\section*{Five changes to a Ga flux monitor}

\textbf{Lecturer:} A Ga beam is crossed at right angles by a narrow laser at 417 nm, and the transmitted photons are counted. Take a model monitor. In one counting gate the unabsorbed beam gives a mean of $N_0$ detected photons, with $N_0$ equal to 4 million, and the natural absorbance is $A_0=1.5$. Both values are assumed. Now change one thing at a time, starting each time from this state:
\begin{enumerate}
\item A film on the exit window halves the transmission, and the new reference level is well known.
\item A mirror sends the light back through the atoms without loss.
\item The Ga density halves, with the velocity distribution unchanged.
\item The laser, which starts off line centre, is retuned so that the absorbance becomes 2.
\item The reference level is no longer known. It is counted once, in a gate of its own without atoms.
\end{enumerate}
Does the relative error of the flux rise or fall, and by how much?

\textbf{Student:} I need the error itself before I can change it.

\textbf{Lecturer:} Then here are the premises. The laser line is narrow compared with the absorption profile, and the light is too weak to saturate the atoms. Every photon therefore meets the same cross-section $\sigma$, averaged over the atomic velocities. For density $n$ and path length $L$, the mean count is
\begin{equation}
N=N_0e^{-A},\qquad A=\sigma nL .
\label{eq:beer}
\end{equation}
Counts are Poisson distributed with $N\gg1$, and there is no background. The values of $N_0$, $\sigma$, $L$ and the mean beam velocity are known, so flux, density and absorbance share one relative error. A measured count $N_{\mathrm c}$ gives the reading $\ln(N_0/N_{\mathrm c})$. To first order, a deviation $\delta N$ of the count shifts this reading by $-\delta N/N$. The standard deviation of the count is $\sqrt N$, so
\begin{equation}
\varepsilon=\frac{1}{A\sqrt N}=\frac{e^{A/2}}{A\sqrt{N_0}} .
\label{eq:error}
\end{equation}

\textbf{Student:} More absorption means more signal. Why not make $A$ as large as possible?

\textbf{Lecturer:} Because the signal grows as $A$, while the noise in the reading grows as $e^{A/2}$. Compare their logarithmic slopes:
\begin{equation}
\frac{d\ln\varepsilon}{dA}=\frac12-\frac1A .
\label{eq:slope}
\end{equation}
The slope is negative below $A=2$ and positive above it. The smallest error at fixed $N_0$ is therefore
\begin{equation}
\varepsilon_{\min}=\frac{e}{2\sqrt{N_0}}\qquad\text{at } A=2 .
\label{eq:min}
\end{equation}
Our monitor starts below the optimum, with $\varepsilon$ equal to 0.0706\%. Call $r$ the new error divided by this one. What does the window film do?

\subsection*{Change 1: a film on the window}

\textbf{Student:} The film absorbs too. I would say the error rises and the best $A$ moves down, to make up for the lost light.

\textbf{Lecturer:} The first half is right. For the second, look at where $N_0$ stands in \eqref{eq:error}. It is a separate factor, so it drops out of \eqref{eq:slope}, and the optimum stays at 2. Halving $N_0$ gives
\begin{equation}
r_1=\sqrt2=1.41 .
\end{equation}
A gate twice as long restores the old error.

\textbf{Student:} And if nobody notices the film?

\textbf{Lecturer:} Then the reference is wrong, and the reading becomes $A_0+\ln2$. That is a bias of 46.2\% of the true absorbance, and longer counting does not remove it.

\subsection*{Change 2: a second pass}

\textbf{Student:} This one must help. We sit below the optimum, and the mirror raises $A$.

\textbf{Lecturer:} It raises $A$ to what value?

\textbf{Student:} Double, so 3. That is beyond 2. Now I can't tell the sign from the slope.

\textbf{Lecturer:} Right, because you cross the minimum. First check the doubling: it holds if the velocity distribution along the laser direction is symmetric about zero, since the returning light then meets the same $\sigma$. We take this symmetry as a premise. Then weigh gain against loss. The signal doubles, which divides the error by 2. The count falls by another factor $e^{-A_0}$, which multiplies the error by $e^{A_0/2}$. Hence
\begin{equation}
r_2=\frac{e^{A_0/2}}{2} .
\label{eq:double}
\end{equation}
The second pass helps if $A_0<2\ln2=1.39$. Our starting value lies above that limit, so the error rises. The calculation gives $r_2=1.06$, a rise of 5.85\%.

\textbf{Student:} So a monitor below its optimum can be made worse by adding signal.

\textbf{Lecturer:} Yes, when the step carries it too far past the optimum.

\subsection*{Change 3: half the density}

\textbf{Student:} Fewer atoms, more photons, less noise. The error falls.

\textbf{Lecturer:} Which error?

\textbf{Student:} The error of the density.

\textbf{Lecturer:} The absolute error does fall, by the factor $e^{-A_0/4}=0.687$, because it follows $e^{A/2}$. The relative error is divided by a density that has halved. By \eqref{eq:slope}, moving from $A_0$ down to $A_0/2$ stays below 2 and leads away from the optimum, so $\varepsilon$ rises. The extra light keeps the rise below a factor of 2:
\begin{equation}
r_3=2e^{-A_0/4}=1.37 .
\end{equation}

\subsection*{Change 4: retuning the laser}

\textbf{Student:} Here $\sigma$ grows by the factor $2/A_0=1.33$, and we stop exactly at the minimum. The error must fall. I expect it to fall by about the same factor.

\textbf{Lecturer:} The sign is right. The size is not, since you have counted the signal and left out the light it costs. Dividing \eqref{eq:min} by the starting error gives
\begin{equation}
r_4=\frac{A_0}{2}\,e^{1-A_0/2}=0.963 .
\end{equation}
The error falls by 3.70\%. With $N_0$ fixed and the reference known, no other absorbance does better.

\textbf{Student:} The cross-section rises by 33.3\%, and that is all we gain?

\textbf{Lecturer:} The slope in \eqref{eq:slope} goes to zero as $A$ approaches 2, so the last part of the step earns the least.

\subsection*{Change 5: a counted reference}

\textbf{Student:} Now both counts fluctuate. Two noisy counts instead of one, so the error grows by $\sqrt2$.

\textbf{Lecturer:} That would hold if both counts had the same mean. Which one is larger?

\textbf{Student:} The reference, since nothing absorbs it. Its relative fluctuation is smaller, so the rise stays below $\sqrt2$.

\textbf{Lecturer:} Good. The two counts are independent, so their relative variances add, $1/N_0$ for the reference and $e^A/N_0$ for the signal:
\begin{equation}
\varepsilon'=\frac{\sqrt{1+e^{A}}}{A\sqrt{N_0}},\qquad
r_5=\sqrt{1+e^{-A_0}}=1.11 .
\label{eq:counted}
\end{equation}

\textbf{Student:} Does the optimum stay at 2, as it did with the film?

\textbf{Lecturer:} Reason first. The reference adds noise that does not depend on $A$. A larger signal dilutes it, so the optimum moves up. For the size, set the derivative of $\ln\varepsilon'$ to zero:
\begin{equation}
\frac{e^A}{2(1+e^A)}=\frac1A
\quad\Longrightarrow\quad
A=2\left(1+e^{-A}\right) .
\label{eq:newopt}
\end{equation}
The left side of the last equation rises with $A$ and the right side falls, so there is one solution, $A=2.22$.

\textbf{Student:} Then the film changed the error and left the optimum alone, while the counted reference changed both.

\textbf{Lecturer:} Because the film multiplies $\varepsilon$ by a constant, whereas the counted reference changes how $\varepsilon$ depends on $A$.

The film lifts the whole error curve and leaves its minimum at $A=2$, whereas the counted reference moves the minimum to $A=2.22$. The plot shows the relative error against the absorbance for these two cases and for the original monitor, with $N_0$ fixed at 4 million and halved by the film. As $A$ grows, the curve for the counted reference closes in on the original one, while the film's stays above it by the same factor throughout.

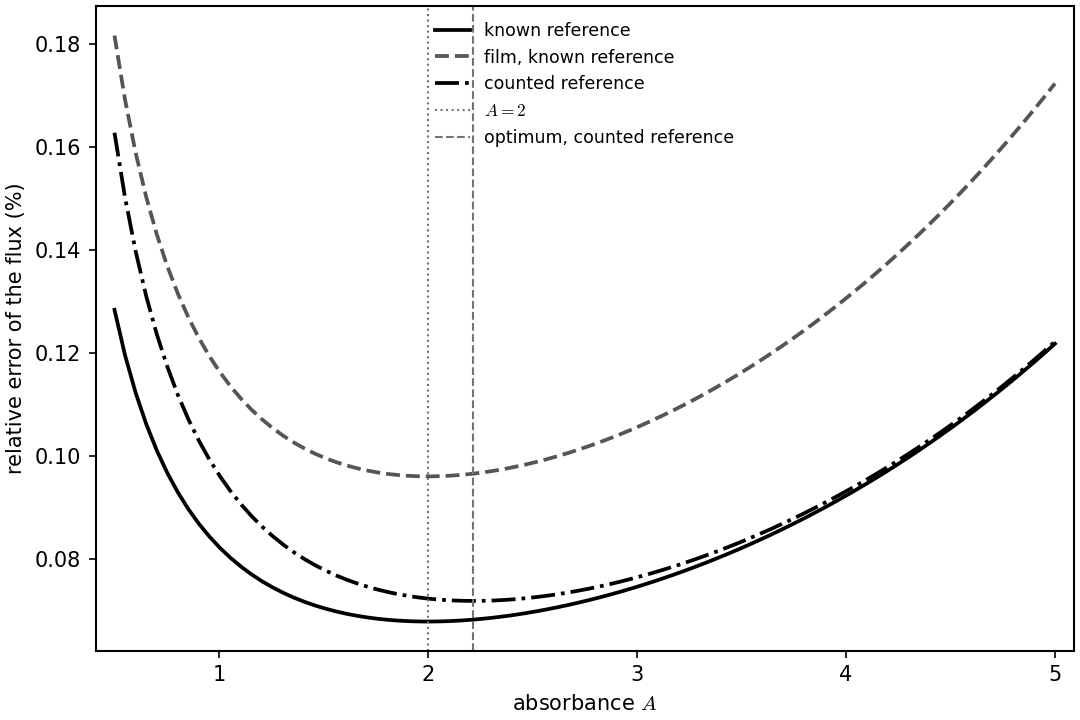

